# EWMA weight for a removal offset that performs a random walk

Suppose the removal offset of a polisher takes a random step of variance $q$ in each run, and the removal is read with white noise of variance $r$. An exponentially weighted moving average (EWMA) controller then gives the smallest stationary removal variance when its weight is

$$w_*=\frac{-s+\sqrt{s^2+4s}}{2},\qquad s=\frac{q}{r}. \tag{1}$$

A model with one state variable yields (1) in closed form. The best linear predictor built from $N$ past readings tends to this same controller as $N$ grows. Both statements hold under premises 1 to 4 below.

## The model: one offset, one reading per run

The model tool polishes the oxide of a shallow trench isolation layer with a ceria slurry, one wafer per run. Each wafer is represented by one number, the oxide thickness $x_n$ removed in run $n$, and the target removal is $Y$. Angle brackets denote averages over the random quantities.

1. **Removal law.** A polish of duration $\tau_n$ removes $x_n=K\tau_n+d_n$. The rate $K$ is constant and known, and $\tau_n$ takes whatever value the controller requests. The offset $d_n$ collects the changes of pad and slurry.
2. **Random walk.** The offset obeys $d_{n+1}=d_n+\varepsilon_{n+1}$. The steps $\varepsilon_n$ have zero mean and variance $q>0$.
3. **Reading.** The thickness gauge reports $y_n=x_n+v_n$ before run $n+1$ starts. The noise $v_n$ has zero mean and variance $r>0$.
4. **No correlations.** All steps and noise values are uncorrelated with one another and with the starting values of the offset and its estimate.

Subtracting the planned removal from the reading gives a noisy value of the offset,

$$z_n=y_n-K\tau_n=d_n+v_n ,$$

which does not depend on the polish time that was chosen.

The controller stores an estimate $a_n$ of the offset, formed before run $n$. It sets the time from this estimate and updates the estimate after the reading:

$$\tau_n=\frac{Y-a_n}{K},\qquad a_{n+1}=w\,z_n+(1-w)\,a_n. \tag{2}$$

In our convention $w$ is the weight of the **newest** reading. With $w=0$ the controller ignores the gauge, and with $w=1$ it takes the last reading as the new offset.

We distinguish the removal error $e_n=x_n-Y$, which is on the wafer, from the measured error $m_n=y_n-Y$, which is in the run log. Inserting the time from (2) into the removal law gives

$$e_n=d_n-a_n,\qquad m_n=e_n+v_n .$$

## Solution in closed form

### The stationary variance

The update in (2) can be written $a_{n+1}=a_n+w\,m_n$. Subtracting it from the random walk leaves one equation in one state variable:

$$e_{n+1}=(1-w)\,e_n-w\,v_n+\varepsilon_{n+1}. \tag{3}$$

The error $e_n$ is built from the starting values, the steps up to $\varepsilon_n$ and the noise up to $v_{n-1}$. By premise 4 the three terms on the right of (3) are therefore uncorrelated. Their mean squares add, so $P_n=\langle e_n^2\rangle$ obeys

$$P_{n+1}=(1-w)^2P_n+w^2r+q. \tag{4}$$

This recursion converges when $(1-w)^2<1$, that is, for $0<w<2$. In that range the mean error, which is multiplied by $1-w$ in each run, decays to zero. The fixed point of (4) is thus the stationary variance of the removal:

$$P(w)=\frac{q+w^2r}{w(2-w)}=\frac{q}{w(2-w)}+\frac{w\,r}{2-w}. \tag{5}$$

The distance from the fixed point is $P_n-P=(1-w)^{2(n-1)}(P_1-P)$.

The term in $q$ is the part of the walk that the controller has not yet corrected, and it falls as $w$ rises from 0 to 1. The term in $r$ is gauge noise that the controller passes to the wafer through the polish time, and it rises with $w$.

The measured error has the variance

$$M(w)=P(w)+r=\frac{q+2wr}{w(2-w)}. \tag{6}$$

Because $M$ and $P$ differ by a constant, the same weight minimises both.

### The minimum

Differentiating (5) gives

$$\frac{dP}{dw}=\frac{2r\,g(w)}{w^2(2-w)^2},\qquad g(w)=w^2+sw-s .$$

Since $g(0)=-s<0$ and $g(1)=1>0$, the quadratic $g$ has a root between 0 and 1. Its other root is negative, because the product of the roots is $-s$. The variance therefore falls up to the positive root and rises beyond it, so this root is the minimum over the whole stable range. The quadratic formula gives (1), and $g(w_*)=0$ rearranges to

$$s=\frac{w_*^2}{1-w_*}. \tag{7}$$

Substituting $q=r\,w_*^2/(1-w_*)$ in (5) and (6) gives the minimum variances:

$$P_*=\frac{r\,w_*}{1-w_*}=\frac{q}{w_*}=q+r\,w_*,\qquad M_*=\frac{r}{1-w_*}. \tag{8}$$

The first form shows that $P_*<r$ when $w_*<1/2$. The right side of (7) increases with $w_*$, so this condition is the same as $s<1/2$. In that range the wafers scatter less than the noise of the gauge that controls them.

### Small and large ratios

Equation (1) can be rewritten and expanded as

$$w_*=\sqrt{s}\,\sqrt{1+\frac{s}{4}}-\frac{s}{2}=\sqrt{s}-\frac{s}{2}+\frac{s^{3/2}}{8}+O(s^{5/2}).$$

For small $s$ the weight thus approaches $\sqrt{s}$, the ratio of the standard deviation of a step to that of the gauge. The first form gives $w_*>\sqrt{s}-s/2$, and (7) gives $w_*=\sqrt{s(1-w_*)}<\sqrt{s}$. The rule $w=\sqrt{s}$ therefore overestimates the optimum by less than $s/2$. For large $s$, the relation $1-w_*=w_*^2/s$ shows that $w_*$ tends to 1.

## Numbers for the ceria trench polish

We assume a step of standard deviation $\sqrt{q}$ = 0.5 nm per run, gauge noise of standard deviation $\sqrt{r}$ = 1 nm, and a rate $K$ = 2 nm/s. All numbers below belong to the model with these assumed parameters.

The ratio of the variances is $s$ = 0.25, and (1) gives

$w_*=(\sqrt{17}-1)/8$ = 0.3904.

By (8), the root-mean-square (rms) removal error is 0.800 nm and the rms measured error is 1.28 nm. The uncorrected walk contributes the fraction $1/(2-w_*)$ of $P_*$, or 62.1 %, and gauge noise contributes the rest. A start-up excess in $P_n$ shrinks by the factor $(1-w_*)^2$ = 0.372 per run.

For one update, take a target of 120 nm and a starting estimate $a_1=0$, so that the first polish lasts 60.00 s. A made-up reading of 121.5 nm gives $m_1$ = 1.5 nm. The new estimate is $a_2=w_*m_1$ = 0.586 nm, and the second polish lasts 59.71 s.

### The cost of another weight

Subtracting (8) from (5) and eliminating $q$ with (7) leaves a perfect square in the numerator:

$$\frac{P(w)-P_*}{P_*}=\frac{(w-w_*)^2}{w_*\,w\,(2-w)}. \tag{9}$$

Equations (5), (6) and (9) give the following values.

| Weight $w$ | $\sqrt{P}$ (nm) | $\sqrt{M}$ (nm) | Excess of $P$ over $P_*$ (%) |
|---|---|---|---|
| 0.1 | 1.170 | 1.539 | 113.7 |
| 0.2 | 0.898 | 1.344 | 25.8 |
| $w_*$ = 0.390 | 0.800 | 1.281 | 0 |
| $\sqrt{s}$ = 0.500 | 0.816 | 1.291 | 4.1 |
| 0.8 | 0.963 | 1.388 | 44.8 |
| 1 | 1.118 | 1.500 | 95.2 |

The square-root rule sets the weight 28 % too high and raises the variance by 4.1 %.

Setting (9) equal to a tolerance $\eta$ gives a quadratic equation in $w$, with the roots

$$w_\pm=w_*\,\frac{1+\eta\pm\sqrt{\eta\,(2+\eta-w_*)}}{1+\eta\,w_*}.$$

For $\eta$ = 0.1, every weight between 0.258 and 0.569 keeps the variance within 10 % of its minimum.

The minimum of $P(w)$ is broad and lopsided: the curve stays below the line $(1+\eta)P_*$ over a longer stretch to the right of $w_*$ than to the left. The plot shows (5) and its two terms for $\sqrt{q}$ = 0.5 nm and $\sqrt{r}$ = 1 nm, with the line drawn for $\eta$ = 0.1. The falling walk term and the rising gauge term cross at $w=\sqrt{s}$ = 0.500, so the square-root rule makes them equal, while their sum is smallest at $w_*$ = 0.390.

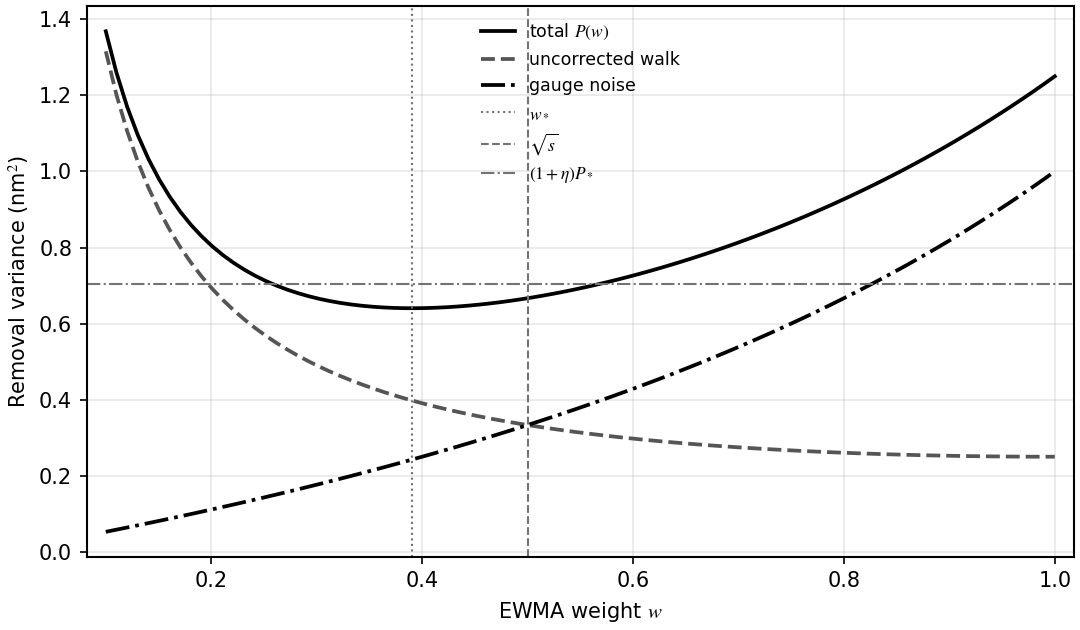

## Comparison with the general linear predictor

The one-state model fixes the form of the controller in advance. Repeated use of (2) shows that this form gives geometric weights to the past readings:

$$a_{N+1}=\sum_{k=1}^{N}w(1-w)^{k-1}z_{N+1-k}+(1-w)^N a_1. \tag{10}$$

The general statement is that the geometric weights with $w=w_*$ are the long-record limit of the best choice among all linear weights that sum to 1. To prove it, keep premises 1 to 4 and let

$$a_{N+1}=\sum_{k=1}^{N}c_k\,z_{N+1-k},\qquad \sum_{k=1}^{N}c_k=1 .$$

The sum rule removes the unknown starting offset from the error.

Define the tail sums $b_j=\sum_{k>j}c_k$, so that $b_0=1$, $b_N=0$ and $c_k=b_{k-1}-b_k$. The step $\varepsilon_{N+1-j}$ is missing from every reading with $k>j$, so it enters the error with the coefficient $b_j$:

$$e_{N+1}=\sum_{j=0}^{N-1}b_j\,\varepsilon_{N+1-j}-\sum_{k=1}^{N}c_k\,v_{N+1-k}.$$

By premise 4 the variance of this error is

$$V=q\sum_{j=0}^{N-1}b_j^2+r\sum_{k=1}^{N}(b_{k-1}-b_k)^2. \tag{11}$$

This is a strictly convex quadratic function of $b_1,\dots,b_{N-1}$, so its stationary point is its minimum. Setting the derivatives to zero gives

$$b_{j+1}+b_{j-1}=(2+s)\,b_j,\qquad j=1,\dots,N-1. \tag{12}$$

A trial solution $b_j=\lambda^j$ requires $s=(1-\lambda)^2/\lambda$. This is (7) with $\lambda=1-w_*$, and the second root is $1/\lambda$. The combination of the two solutions that meets both end conditions is

$$b_j=\frac{\lambda^j-\lambda^{2N-j}}{1-\lambda^{2N}},\qquad \lambda=1-w_*. \tag{13}$$

When the second sum in (11) is summed by parts, (12) cancels all terms with $1\le j\le N-1$. The minimum variance is what remains, $V_N=q+r\,c_1$. With $c_1=1-b_1$ and the last form of $P_*$ in (8), we obtain

$$\frac{V_N-P_*}{r}=c_1-w_*=\frac{\lambda^{2N-1}(1-\lambda^2)}{1-\lambda^{2N}}. \tag{14}$$

The right side is positive for every finite $N$, so no predictor of this class has a variance below $P_*$. As $N\to\infty$ the right side vanishes, $b_j\to\lambda^j$, and $c_k\to w_*(1-w_*)^{k-1}$. These are the EWMA weights of (10), which proves the general statement.

For one reading, $c_1=1$ and $V_1=q+r$, the same variance as the EWMA with $w=1$. For two readings, (12) gives $c_1=(1+s)/(2+s)$ and $c_2=1/(2+s)$. For the assumed trench polish, (13) and (14) give:

| Readings $N$ | Newest weight $c_1$ | Next weight $c_2$ | $\sqrt{V_N}$ (nm) |
|---|---|---|---|
| 1 | 1 | none | 1.11803 |
| 2 | 0.55556 | 0.44444 | 0.89753 |
| 3 | 0.44615 | 0.30769 | 0.83436 |
| 5 | 0.39775 | 0.24718 | 0.80483 |
| 10 | 0.39044 | 0.23805 | 0.80027 |
| EWMA with $w_*$ | 0.39039 | 0.23799 | 0.80024 |

The best two-reading predictor has a variance 25.8 % above $P_*$, and the best five-reading predictor is 1.1 % above it. The EWMA reaches $P_*$ in its stationary state while storing the single number $a_n$.

## Finding the weight from the run log

The differences $\Delta_n=z_n-z_{n-1}=\varepsilon_n+v_n-v_{n-1}$ do not depend on the weight in use. Neighbouring differences share one noise value with opposite signs, so

$$\langle\Delta_n^2\rangle=q+2r,\qquad \langle\Delta_n\Delta_{n+1}\rangle=-r .$$

These two moments determine $q$ and $r$, and hence $w_*$. In the assumed polish they are 2.25 nm² and −1 nm².

The measured errors also show on which side of the optimum a running controller lies. From (3) and $m_n=e_n+v_n$, their stationary covariance at a lag of one run is $\langle m_nm_{n+1}\rangle=(1-w)P-wr$. Dividing by $M$ gives the correlation coefficient

$$\rho_1=\frac{(1-w)\,q-w^2r}{q+2wr}=-\frac{g(w)}{s+2w}. \tag{15}$$

By (3), each further run of lag multiplies the correlation by $1-w$. A positive $\rho_1$ means that the weight is below $w_*$, and a negative one means that it is above. In the assumed polish, $\rho_1$ = 0.246 at $w$ = 0.2, and $\rho_1$ = −0.319 at $w$ = 0.8. At $w=w_*$ the function $g$ vanishes, so the measured errors of different runs are uncorrelated at every lag.